## Why does my three-level transmon violate $[a,a^\dagger]=1$?

I model an aluminium transmon with three oscillator levels, and my ladder matrices give the commutator $\mathrm{diag}(1,1,-2)$ instead of the identity. Can better matrices or more levels repair this? And why do fermions fit into finite matrices without such trouble?

## Answer

Neither repairs it: no pair of bounded operators has the identity as its commutator. Below, $\|A\|=\sup_{\Psi\ne0}\|A\Psi\|/\|\Psi\|$, and "bounded" means that this norm is finite.

### The three-level model

Take the junction phase $\varphi$ on the real line and the Cooper-pair number $q$, with $[\varphi,q]=i$. As a basis use the eigenstates $|n\rangle$ of the harmonic Hamiltonian $4E_Cq^2+E_J\varphi^2/2$, where $E_C$ and $E_J$ are the charging and Josephson energies. Its ladder operators are defined by

$$\varphi=\varphi_0(a+a^\dagger),\qquad q=\frac{i(a^\dagger-a)}{2\varphi_0},\qquad \varphi_0=\left(\frac{2E_C}{E_J}\right)^{1/4}.$$

Keeping $n=0,1,2$ replaces $a$ by

$$b=\begin{pmatrix}0&1&0\\0&0&\sqrt2\\0&0&0\end{pmatrix}.$$

Then $b^\dagger b=\mathrm{diag}(0,1,2)$ and $bb^\dagger=\mathrm{diag}(1,2,0)$, so

$$\|b\|=\sqrt2,\qquad [b,b^\dagger]=1-3|2\rangle\langle2|.$$

The eigenvalues of $b+b^\dagger$ are $0$ and $\pm\sqrt3$. The truncated phase is therefore bounded, with $\|\varphi\|=\sqrt3\,\varphi_0$.

To see the consequence, model a gate-voltage pulse as an instantaneous kick $U=e^{-i\lambda q}$ applied to $|0\rangle$. Without truncation $U^\dagger\varphi U=\varphi+\lambda$, so $\langle\varphi\rangle=\lambda$.

With three levels, $U=e^{\lambda G/2\varphi_0}$, where $G=b^\dagger-b$. Since $G^3=-3G$, the exponential series sums to

$$U|0\rangle=\frac{2+\cos s}{3}|0\rangle+\frac{\sin s}{\sqrt3}|1\rangle+\frac{\sqrt2\,(1-\cos s)}{3}|2\rangle,$$

with $s=\sqrt3\,\lambda/(2\varphi_0)$. The top-level population and the mean phase are

$$p_2=\frac29(1-\cos s)^2,\qquad \langle\varphi\rangle=\frac{2\varphi_0}{3\sqrt3}\sin s\,(4-\cos s).$$

Differentiating gives

$$\frac{d\langle\varphi\rangle}{d\lambda}=1-3p_2=\langle[b,b^\dagger]\rangle.$$

The response to the kick thus measures the commutator. For a model junction with assumed values $E_J/h$ = 15 GHz and $E_C/h$ = 0.3 GHz, we get $\varphi_0$ = 0.447 and $\|\varphi\|$ = 0.775, with phases in radians:

| $\lambda$ (untruncated mean phase) | $\langle\varphi\rangle$, three levels | $p_2$ | $\langle[b,b^\dagger]\rangle$ |
|---|---|---|---|
| 0.2 | 0.1999 | 0.00122 | 0.996 |
| 0.5 | 0.4869 | 0.0417 | 0.875 |
| 1.0 | 0.7005 | 0.410 | −0.229 |

In the last row the untruncated phase exceeds $\|\varphi\|$, so no three-level state reaches it, and the slope of the response has changed sign.

How strong a kick can three levels describe? The plot shows $\langle\varphi\rangle$ against $\lambda$ for the same junction, with $\varphi_0$ = 0.447: the three-level curve follows the untruncated line for weak kicks, then bends away and stays below $\|\varphi\|$. Its slope is $\langle[b,b^\dagger]\rangle=1-3p_2$, so it turns over at $\lambda$ = 0.928, where the top level holds a third of the population.

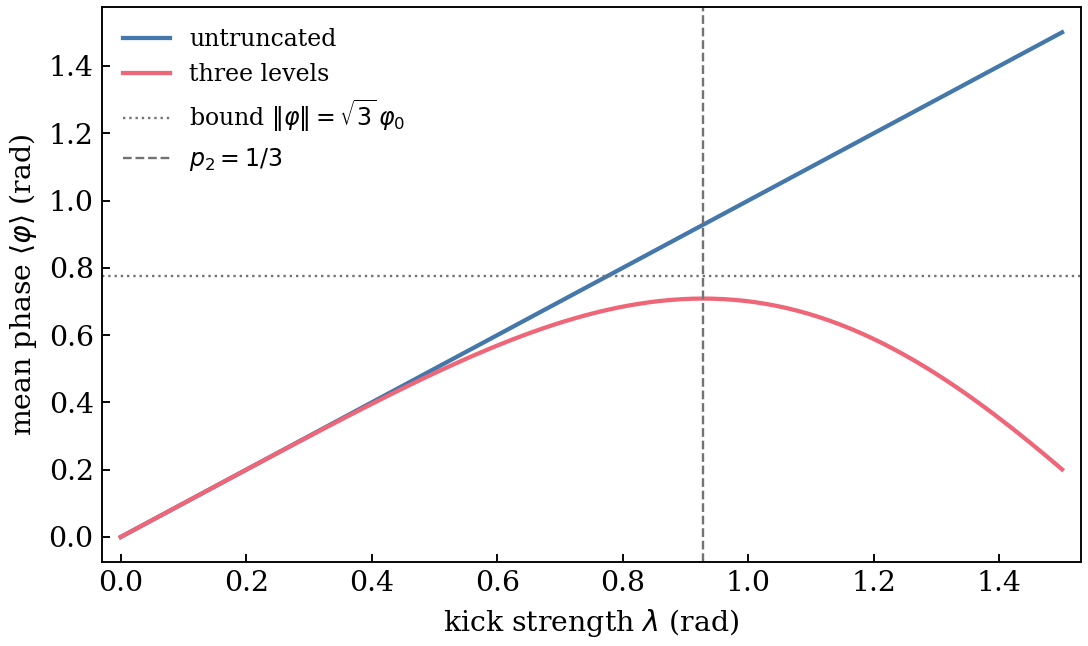

### More levels

For a cutoff $m=n_{\max}\ge1$, set $b=\sum_{n=1}^{m}\sqrt n\,|n-1\rangle\langle n|$. Now $b^\dagger b=\mathrm{diag}(0,1,\dots,m)$ and $bb^\dagger=\mathrm{diag}(1,\dots,m,0)$, hence

$$\boxed{[b,b^\dagger]=1-(n_{\max}+1)\,|n_{\max}\rangle\langle n_{\max}|},\qquad \|b\|=\sqrt{n_{\max}}.$$

The defect has norm $m+1$, which grows with the cutoff. Its expectation value in a fixed normalised oscillator state with amplitudes $\psi_n$ has magnitude $(m+1)|\psi_m|^2$. If the mean occupation is finite, this is a term of a convergent series and tends to zero. More levels therefore help state by state, but not in operator norm.

### Other matrices or bounded operators

In dimension $d$, cyclicity of the trace gives $\mathrm{tr}[A,B]=0$, whereas $\mathrm{tr}\,1=d$. This excludes all finite matrices. Your entry $-2$ is the value that cancels the other two diagonal entries.

The Wintner–Wielandt theorem covers infinite dimensions. Suppose that $A$ and $B$ are bounded and $[A,B]=1$. Induction gives

$$[A,B^n]=nB^{n-1}.$$

No power of $B$ vanishes, because $B^n=0$ would force $B^{n-1}=0$, and so on down to $1=0$. Taking norms,

$$n\|B^{n-1}\|\le2\|A\|\,\|B\|\,\|B^{n-1}\|.$$

Thus $n\le2\|A\|\,\|B\|$ for every $n$, a contradiction.

### Fermions

Let $c(f)$ annihilate a fermion in the one-particle state $f\neq0$, with $\{c(f),c^\dagger(f)\}=\|f\|^2$. The expectation value of this relation is a sum of two non-negative terms:

$$\|c(f)\Psi\|^2+\|c^\dagger(f)\Psi\|^2=\|f\|^2\|\Psi\|^2.$$

Hence $\|c(f)\|\le\|f\|$. The state $\Psi=c^\dagger(f)|\mathrm{vac}\rangle$ attains the bound, because $c^\dagger(f)^2=0$ removes the second term. Therefore

$$\boxed{\|c(f)\|=\|f\|.}$$

The two-level transmon, $m=1$, realises this case for one mode: $b^2=0$, $\{b,b^\dagger\}=1$ and $\|b\|=1$.

### The bound that holds for bosons

With $[a(f),a^\dagger(f)]=\|f\|^2$, the two squared norms are subtracted, so the fermionic argument gives no bound. Instead choose $f/\|f\|$ as the first mode of an orthonormal basis. Then $a(f)=\|f\|a_1$, and the total number operator $N=\sum_ka_k^\dagger a_k$ satisfies $N\ge a_1^\dagger a_1$. For $\Psi$ in the domain of $N^{1/2}$,

$$\boxed{\|a(f)\Psi\|\le\|f\|\,\|N^{1/2}\Psi\|.}$$

Equality holds when all particles occupy that mode. A normalised state of $n$ such particles gives $\sqrt n\,\|f\|$, so $a(f)$ is unbounded.

Your single-mode model has $\|f\|=1$ and meets the bound with equality, $\|b\Psi\|=\|N^{1/2}\Psi\|$. Its norm $\sqrt2$ is the square root of the highest occupation you kept.